# Conversion Time of Slabs, Wires and Particles: a Fin Oxidised from Both Sides

## Premises and result

A solid body is converted from its surface inwards by a species that diffuses through the layer already converted. The body is a slab of half-thickness $R$, a long cylinder of radius $R$ or a sphere of radius $R$. These shapes carry the index $d=1$, $2$ and $3$. A fin oxidised through both side faces is the case $d=1$, with fin width $2R$. The fin is taken as tall and long, so that diffusion runs across its width alone.

The premises are:

1. The outer surface stays at $R$: the converted material fills the volume of the solid it replaces.
2. The concentration of the dissolved species just inside the outer surface is held at $C_0$, and its diffusivity $D$ in the converted material is constant.
3. Conversion binds $N$ molecules of the species per unit volume of unconverted solid.
4. The interface reaction is fast, so the dissolved concentration is zero at the interface. The unconverted core contains none of the species.
5. The ratio $C_0/N$ is small.

Under these premises full conversion takes

$$T_d=\frac{N R^2}{2\,d\,D\,C_0}.$$

The time falls as $1/d$ at fixed $R$. A lattice model with a single convertible site gives this formula for all three shapes.

## One site

Let sites lie on a chain, a square lattice or a cubic lattice with spacing $a$. In converted material the dissolved concentration $C_i$ at site $i$ changes by exchange with its $2d$ neighbours at rate $\Gamma$:

$$\frac{dC_i}{dt}=\Gamma\sum_{j}(C_j-C_i).$$

The flux between two neighbours, per area $a^{d-1}$ of the face between their cells, is $\Gamma a\,(C_j-C_i)$. Fick's law for the same pair gives $D\,(C_j-C_i)/a$. Hence

$$D=\Gamma a^2 .$$

An unconverted site binds every molecule that arrives and keeps $C_i=0$ until it has bound the amount $N$ per unit volume. It then counts as converted and lets molecules pass.

The smallest body has one convertible site, and all its $2d$ neighbours are surface sites held at $C_0$. They lie at distance $R$ from the centre, so $a=R$ and $\Gamma=D/R^2$. The central site gains bound molecules at the rate $2d\,\Gamma C_0$ per unit volume. It is full after

$$T=\frac{N}{2d\,\Gamma C_0}=\frac{N R^2}{2\,d\,D\,C_0}.$$

This is $T_d$. The factor $2d$ is the number of neighbours: two for the fin, four for the wire, six for the particle. The central site holds no dissolved molecules before it is full, so premise 5 is not needed in this model.

## Five sites across the fin

A fin with more sites shows how the conversion proceeds. Let the convertible sites lie at $x=0,\pm a,\pm 2a$ and the surface sites at $x=\pm 3a$, so that $R=3a$. The dissolved amount is dropped against the bound amount, as premise 5 allows in the limit $C_0/N\to0$. The concentration then falls linearly from the surface site to the site being converted. The unit of time is

$$\tau=\frac{N}{\Gamma C_0}=\frac{N a^2}{D C_0}.$$

- **Outer pair.** Each site is one step from the surface and gains $\Gamma C_0$ per unit time. The stage lasts $\tau$.
- **Inner pair.** The drop $C_0$ is spread over two steps, so each site gains $\Gamma C_0/2$. The stage lasts $2\tau$.
- **Centre.** The drop is spread over three steps, but supply comes from both sides. The gain is $2\Gamma C_0/3$, and the stage lasts $3\tau/2$.

The sum is $9\tau/2=N(3a)^2/(2DC_0)=T_1$.

For $R=na$ there are $n-1$ pairs and one centre, and the same count gives

$$\frac{T}{\tau}=\sum_{j=1}^{n-1}j+\frac n2=\frac{n(n-1)}2+\frac n2=\frac{n^2}{2}.$$

Since $n^2\tau=NR^2/(DC_0)$, the completion time equals $T_1$ for every $n$.

## The general statement

Let $s$ be the distance from the midplane, axis or centre, and let the core have half-thickness or radius $r$ at time $t$. Define the accumulated concentration

$$w(s)=\int_0^t C(s,t')\,dt'.$$

The molecules that have passed inwards through the surface at $s$ are now bound or dissolved between $r$ and $s$. Areas scale as $s^{d-1}$, so

$$D\,s^{d-1}\frac{dw}{ds}=\int_r^s\left[N+C(\rho,t)\right]\rho^{d-1}\,d\rho .$$

At the interface $w(r)=0$, because no dissolved molecules were at $r$ before the front arrived. At the outer surface $w(R)=C_0t$. By the maximum principle for the diffusion equation, $0\le C\le C_0$. The bracket therefore lies between $N$ and $N+C_0$. Dividing by $Ds^{d-1}$ and integrating from $r$ to $R$ gives

$$t_d(r)\;\le\; t\;\le\;\left(1+\frac{C_0}{N}\right)t_d(r),\qquad t_d(r)=\frac{N}{DC_0}\,F_d(r),$$

$$F_d(r)=\int_r^R\frac{s^d-r^d}{d\,s^{d-1}}\,ds .$$

For small $C_0/N$ the time to reach core size $r$ is thus $t_d(r)$, with a relative excess of at most $C_0/N$. The integrals are

$$F_1=\frac{(R-r)^2}{2},$$

$$F_2=\frac{R^2-r^2}{4}-\frac{r^2}{2}\ln\frac Rr,$$

$$F_3=\frac{R^2}{6}-\frac{r^2}{2}+\frac{r^3}{3R}.$$

For $r\to0$ the integrand becomes $s/d$, so $F_d\to R^2/(2d)$ and $t_d\to T_d$.

The limit $r\to0$, in which $t_d(r)$ becomes $T_d$, lies at the left edge of the plot, which shows $t_d(r)$ in units of $T_1$ for the three shapes with equal $R$, $N$, $D$ and $C_0$. While the converted layer is thin, near $r=R$, the curves almost coincide. As the core shrinks they separate, and they approach $T_1$, $T_1/2$ and $T_1/3$.

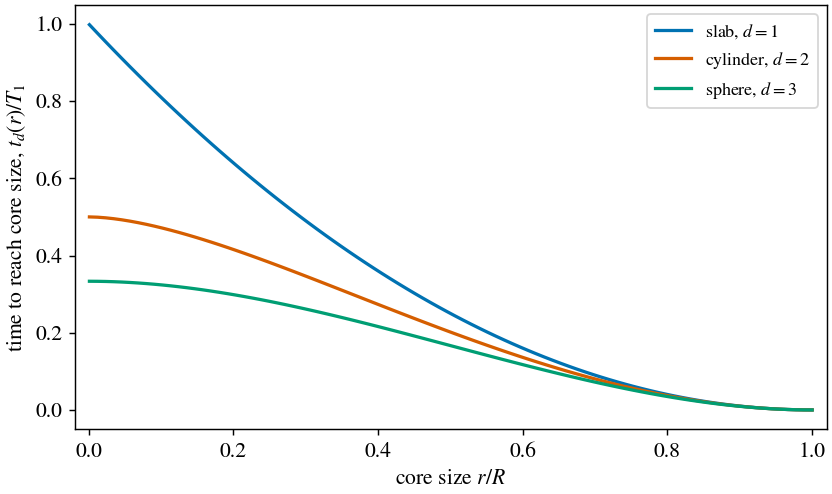

### Why one site suffices

At completion, and with the dissolved amount dropped, the balance reads $D\,dw/ds=Ns/d$. Hence

$$w(s)=\frac{N s^2}{2\,d\,D}.$$

Put this function on the one-site lattice. It is zero at the centre and equals $NR^2/(2dD)$ at each of the $2d$ neighbours. The exchange sum is

$$\Gamma\sum_j\left(w_j-w_0\right)=\frac{D}{R^2}\cdot 2d\cdot\frac{NR^2}{2dD}=N,$$

which is the amount the site must bind. The accumulated concentration of the continuum therefore satisfies the lattice balance without error.

The longer chain works for the same reason. Its balance at completion is $\Gamma(w_{i+1}-2w_i+w_{i-1})=N$, and the second difference of $x^2$ is $2a^2$ at every site. So $w_i=Nx_i^2/(2D)$ solves it, with $w=0$ at the centre and $w=C_0T_1$ at the surface.

### Where chain and continuum differ

The agreement holds for the completion time. At the moments when an earlier pair of sites has just filled, the chain is ahead. When the $j$-th pair has just filled, with $j<n$, the chain has taken $j(j+1)\tau/2$. The cell of the last full site ends at depth $(j+\tfrac12)a$, and the continuum front reaches this depth after

$$\frac{(j+\frac12)^2}{2}\,\tau=\frac{j(j+1)}{2}\,\tau+\frac{\tau}{8}.$$

The lead $\tau/8$ is the time the continuum needs for the half cell of depth $a/2$ that belongs to the surface site. The chain counts this half cell as converted from the start. The lead vanishes at completion, where both descriptions give $n^2\tau/2$.

## Numbers for a model fin

Consider a model fin of width $2R=$ 10 nm. Its parameters are assumed: $N=$ 5 × 10²² cm$^{-3}$, $C_0=$ 5 × 10¹⁶ cm$^{-3}$ and $D=$ 10⁻⁹ cm$^2$/s. All times below belong to this model.

Full conversion from both faces takes $T_1=$ 125 s. A wire and a particle with the same $R$ and the same parameters take $T_2=$ 62.5 s and $T_3=$ 41.7 s. The ratio $C_0/N$ is 1.0 × 10⁻⁶, and this bounds the relative excess of the true completion time over $T_d$ under premises 1 to 4.

The five-site chain has $a=$ 1.67 nm and $\tau=$ 27.8 s. Its progress compares with the continuum as follows.

| State of the fin | Chain, time in s | Continuum, time in s |
|---|---|---|
| outer pair full; front at depth $3a/2$ | 27.8 | 31.2 |
| inner pair full; front at depth $5a/2$ | 83.3 | 86.8 |
| centre full; fronts meet at depth $3a$ | 125 | 125 |

The first two rows differ by $\tau/8=$ 3.47 s.

The three shapes also differ in how the time is spread over the conversion. When the core has shrunk to $r=R/2$, the elapsed fraction $t_d(r)/T_d$ is:

| Shape | $t_d(r)/T_d$ | Value at $r=R/2$ |
|---|---|---|
| slab | $(1-r/R)^2$ | 0.250 |
| cylinder | $1-(r/R)^2-2(r/R)^2\ln(R/r)$ | 0.403 |
| sphere | $1-3(r/R)^2+2(r/R)^3$ | 0.500 |

The fin has the largest share of its time still ahead at this point.

## Testing the bound on a slab

For the slab the diffusion equation with the moving interface can be solved without premise 5. Let $y$ be the depth below one face and $u(t)$ the depth of the interface. The trial solution

$$C=C_0\left[1-\frac{\operatorname{erf}\!\left(y/\sqrt{4Dt}\right)}{\operatorname{erf}\lambda}\right],\qquad u=2\lambda\sqrt{Dt},$$

satisfies the diffusion equation, equals $C_0$ at $y=0$ and vanishes at $y=u$. The interface balance $N\,du/dt=-D\,\partial C/\partial y$ at $y=u$ fixes $\lambda$:

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C_0}{N}.$$

The two fronts of the fin do not influence each other before they meet, because the core between them contains no dissolved molecules. They meet when $u=R$, at $t=R^2/(4D\lambda^2)$. Relative to $T_1$ this time is

$$\frac{t}{T_1}=\frac{C_0}{2N\lambda^2}.$$

For $C_0/N=$ 0.1 the root is $\lambda=$ 0.220, and $t/T_1=$ 1.033. The value lies between $1$ and $1+C_0/N$, as the general bound requires.

## What a fast reaction means

Replace premise 4 by a first-order reaction with rate constant $\kappa$. The interface concentration is now $C_i$, and the interface speed $v=-dr/dt$ obeys $Nv=\kappa C_i$. With the dissolved amount dropped, the same total flow crosses every surface between $r$ and $R$. The concentration drop across the converted layer is then

$$C_0-C_i=\frac{N v\,r^{d-1}}{D}\int_r^R\frac{ds}{s^{d-1}}.$$

Insert $C_i=Nv/\kappa$, solve for $1/v$ and integrate over the core size:

$$t=\frac{N}{C_0}\left[\frac{R-r}{\kappa}+\frac1D\int_r^R\rho^{d-1}\int_\rho^R\frac{ds}{s^{d-1}}\,d\rho\right].$$

Exchanging the order of integration turns the double integral into $F_d(r)$. The reaction thus adds $N(R-r)/(\kappa C_0)$, whatever the shape. At completion

$$T=T_d\left(1+\frac{2dD}{\kappa R}\right).$$

The reaction is fast in the sense of premise 4 when $\kappa R\gg 2dD$. For the model fin the added time is 1 percent of $T_1$ at $\kappa=$ 0.400 cm/s, and it grows as $1/\kappa$ for slower reactions. The condition is harder to meet for a thinner fin, since the added fraction scales as $1/R$.

## Problems

**1. One face sealed.** The model fin is sealed on one side face and converted through the other. Find the completion time.

*Solution.* No flux crosses the sealed face. The same holds at the midplane of a fin converted from both sides. The sealed fin of width $2R$ is therefore one half of a symmetric fin with half-thickness $2R$. The time is $N(2R)^2/(2DC_0)=4T_1=$ 500 s.

**2. A swelling layer.** Let the converted material fill $\beta$ times the volume of the solid it replaces, with all the expansion normal to the faces. Find the completion time of the fin in the limit $C_0/N\to0$.

*Solution.* When a depth $u$ of solid has been consumed on one side, the layer is $\beta u$ thick. The flux to the interface is $DC_0/(\beta u)$, and it equals $N\,du/dt$. Integration from $u=0$ to $u=R$ gives

$$T=\frac{\beta N R^2}{2DC_0}=\beta\,T_1 .$$

Here $R$ is half the initial fin width. With an assumed $\beta=$ 2 the model fin takes 250 s.

**3. A wire at half time.** Find the core radius of a cylinder at $t=T_2/2$, and the wire diameter that is converted in the same time as a fin of width $2R$ with equal $N$, $D$ and $C_0$.

*Solution.* With $x=r/R$ the condition is $1-x^2+2x^2\ln x=\tfrac12$. Its root between 0 and 1 is $x=$ 0.432. For the second part, a wire of radius $R_w$ takes $NR_w^2/(4DC_0)$. Setting this equal to $NR^2/(2DC_0)$ gives $R_w=\sqrt2\,R$. For the model fin the wire diameter is 14.1 nm.